## Front concentration and length dependence for mixed-order HF etching

### Model and closed form

Hydrofluoric acid dissolves a phosphosilicate glass layer from its exposed edge and leaves a channel of length $L$ and uniform cross-section behind. The model has these premises:

- The liquid is stagnant, the side walls are inert, and HF moves by diffusion with a constant coefficient $D$.
- The formal HF concentration is held at $C_0$ at the mouth and equals $C$ at the glass front.
- The front consumes $R(C)=k_1C+k_2C^2$ moles of HF per area and time, with $k_1,k_2\ge 0$ and not both zero.
- The concentration profile is steady at each $L$, hence linear.

The flux $J$, counted positive towards the front, then satisfies

$$J=\frac{D(C_0-C)}{L}=k_1C+k_2C^2 .$$

For $k_2>0$ this quadratic has roots of opposite sign. The positive one is

$$C=\frac{-(k_1+D/L)+\sqrt{(k_1+D/L)^2+4k_2DC_0/L}}{2k_2}.$$

If dissolving unit volume of glass consumes $N$ moles of HF, the front moves at $v=J/N$. Its Péclet number is $vL/D=(C_0-C)/N<C_0/N$. The steady profile is therefore the leading order in $C_0/N$.

### Dimensional analysis

The six quantities $C,C_0,D,L,k_1,k_2$ involve three dimensions: amount, length and time. Three independent groups remain:

$$u=\frac{C}{C_0},\qquad a=\frac{k_1L}{D},\qquad b=\frac{k_2C_0L}{D}.$$

The balance becomes

$$bu^2+(1+a)u=1,\qquad u=\frac{2}{1+a+S},\qquad S=\sqrt{(1+a)^2+4b}.$$

This form of the root also covers $b=0$. The flux is $J=(DC_0/L)(1-u)$, so $u$ is the fractional deficit of the flux below the diffusion limit $DC_0/L$. Since $D$ and $L$ enter the balance through $D/L$ alone, large $D$ is equivalent to small $L$.

### Limits and leading corrections

**Short channel or fast diffusion.** Both $a$ and $b$ vanish at a fixed ratio. Inserting $u\approx1-(a+b)$ into $u=1-au-bu^2$ gives

$$u=1-(a+b)+(a+b)(a+2b)+\dots$$

$$J=R(C_0)\left[1-\frac{(k_1+2k_2C_0)L}{D}+\dots\right].$$

The bracket contains the slope $R'(C_0)$, so the second-order part of the kinetics counts twice in the correction.

**Long channel or slow diffusion.** For $k_1>0$, both $a$ and $b$ grow at a fixed ratio. Inserting $u\approx1/a$ into $au=1-u-bu^2$ gives

$$u=\frac1a-\frac{1+b/a}{a^2}+\dots$$

For $k_1=0$ the leading balance is $bu^2=1$, and

$$u=\frac1{\sqrt b}-\frac1{2b}+\dots$$

In both cases $u\to0$ and $J/(DC_0/L)\to1$. The kinetics affect the approach: the deficit falls as $1/L$ if $k_1>0$ and as $1/\sqrt L$ if $k_1=0$.

**Each kinetic parameter and the mouth concentration.** Here $L$ and $D$ are fixed. Differentiating the balance gives $\partial u/\partial a=-u/S$ and $\partial u/\partial b=-u^2/S$, which supply the corrections at small $k_1$ and small $k_2$. For large parameters, the dominant term of the balance is solved first and the rest is inserted as a perturbation.

| Limit | $u=C/C_0$ to leading correction |
|---|---|
| $k_1\to0$ | $u_0\left(1-a/\sqrt{1+4b}\right)$, with $u_0=2/(1+\sqrt{1+4b})$ |
| $k_1\to\infty$ | $1/a-1/a^2$ |
| $k_2\to0$ or $C_0\to0$ | $1/(1+a)-b/(1+a)^3$ |
| $k_2\to\infty$ or $C_0\to\infty$ | $1/\sqrt b-(1+a)/(2b)$ |

The rows for $k_1\to0$ and $k_1\to\infty$ hold at fixed $b$; the other two hold at fixed $a$, with $k_1>0$ where $C_0\to0$ is used to find a flux order below.

### Where the crossovers lie

**From reaction to diffusion.** The asymptotes $J=R(C_0)$ and $J=DC_0/L$ meet at

$$\ell=\frac{D}{k_1+k_2C_0}.$$

There $a+b=1$, and the flux is $1-u$ times the common asymptotic value. This factor falls from $1/2$ for pure first-order kinetics to $(3-\sqrt5)/2$ for pure second-order kinetics.

**From second to first order.** The two terms of $R$ are equal at $C=k_1/k_2$. If $k_2C_0>k_1>0$, the front reaches this concentration at

$$L_\times=\frac{D(C_0-k_1/k_2)}{2k_1^2/k_2}=\frac{D(k_2C_0-k_1)}{2k_1^2}.$$

Beyond $L_\times$ the linear term is the larger one, because $C$ falls as $L$ grows. A window with deficit $1/\sqrt b$ requires $b\gg1$ and $a\ll\sqrt b$, or

$$\frac{D}{k_2C_0}\ll L\ll\frac{Dk_2C_0}{k_1^2}.$$

Its two ends differ by the factor $(k_2C_0/k_1)^2$.

**In mouth concentration.** The apparent order $n=d\ln J/d\ln C_0$ at fixed $L$ follows from $\partial u/\partial b$:

$$n=1+\frac{bu^2}{(1-u)S}=1+\frac{w}{(a+w)(1+a+2w)},\qquad w=bu.$$

For $k_1>0$ it tends to 1 at both small and large $C_0$, where $J$ approaches $k_1C_0/(1+a)$ and $DC_0/L$, respectively, both proportional to $C_0$. Setting the derivative with respect to $w$ to zero gives $2w^2=a(1+a)$. The maximum is

$$n_{\max}=1+\frac{1}{\left(\sqrt{1+a}+\sqrt{2a}\right)^2},$$

and it lies at

$$C_0=\frac{D}{k_2L}\,w(1+a+w),\qquad w=\sqrt{\frac{a(1+a)}2}.$$

A longer channel has a larger $a$ and hence a lower maximum order.

### Numbers for concentrated HF etching phosphosilicate glass

Take a mouth concentration $C_0=$ 2.5 × 10⁴ mol/m³. The model parameters are assumed: $D=$ 2 × 10⁻⁹ m²/s, $k_1=$ 5 × 10⁻⁷ m/s, $k_2=$ 10⁻¹⁰ m⁴/(mol s) and $N=$ 2.2 × 10⁵ mol/m³. They give $C_0/N=$ 0.114, a reaction-limited flux $R(C_0)=$ 0.0750 mol/(m² s) and an initial front velocity of 341 nm/s.

| $L$ (mm) | $C/C_0$ | $J/R(C_0)$ | $J/(DC_0/L)$ | $n$ | $v$ (nm/s) |
|---|---|---|---|---|---|
| 0.01 | 0.985 | 0.973 | 0.0146 | 1.81 | 332 |
| 0.1 | 0.881 | 0.794 | 0.119 | 1.65 | 271 |
| 1 | 0.525 | 0.317 | 0.475 | 1.28 | 108 |
| 10 | 0.176 | 0.0550 | 0.824 | 1.06 | 18.7 |

The asymptotes cross at $\ell=$ 0.667 mm, and the two reaction terms become equal at $L_\times=$ 8 mm. At $L=$ 0.1 mm the apparent order peaks at $n_{\max}=$ 1.65, for a mouth concentration of 2.58 × 10⁴ mol/m³.

The width of the transition follows from the balance solved for length,

$$L=\frac{D(1-u)}{u(k_1+k_2C_0u)}.$$

A diffusion-limit deficit of $u=1/10$ is reached at 24 mm. At the other end, $J=\tfrac{9}{10}R(C_0)$ requires

$$k_2C_0u^2+k_1u=\tfrac{9}{10}(k_1+k_2C_0),$$

whose positive root is $u=$ 0.944, reached at $L=$ 0.0415 mm. Between these two lengths, both limiting laws overestimate the flux by more than a tenth of the respective limiting value.

The plot below shows the flux $J$ from the closed form and its two limiting laws against the channel length, with $C_0=$ 2.5 × 10⁴ mol/m³, $D=$ 2 × 10⁻⁹ m²/s, $k_1=$ 5 × 10⁻⁷ m/s and $k_2=$ 10⁻¹⁰ m⁴/(mol s) held fixed. The flux follows the reaction limit in short channels and the diffusion limit in long ones. Around the crossing of the two limits at $\ell=$ 0.667 mm it runs clearly below both.

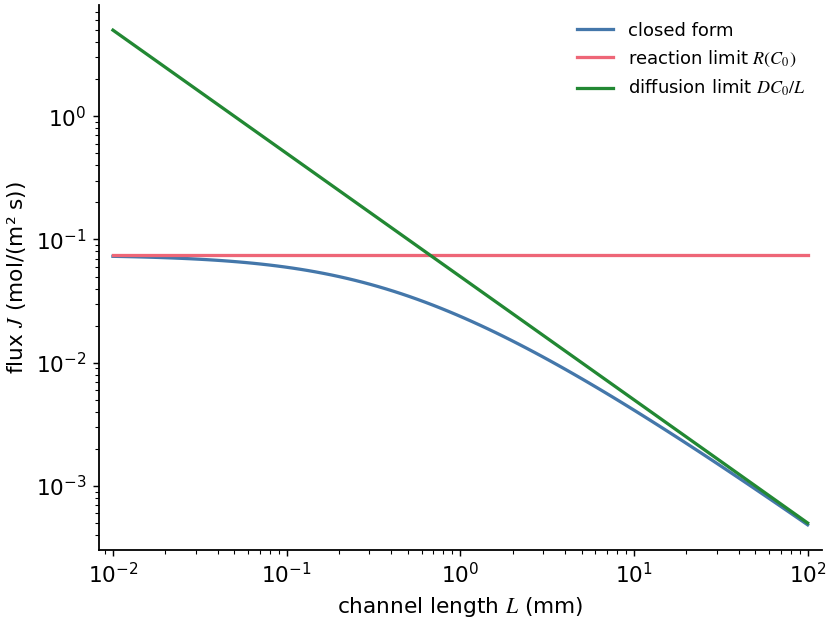

The long-channel series needs still more care. At $L=$ 10 mm its first two terms have magnitudes 0.400 and 0.960. The second exceeds the first, so the closed form supplies the tabulated value there.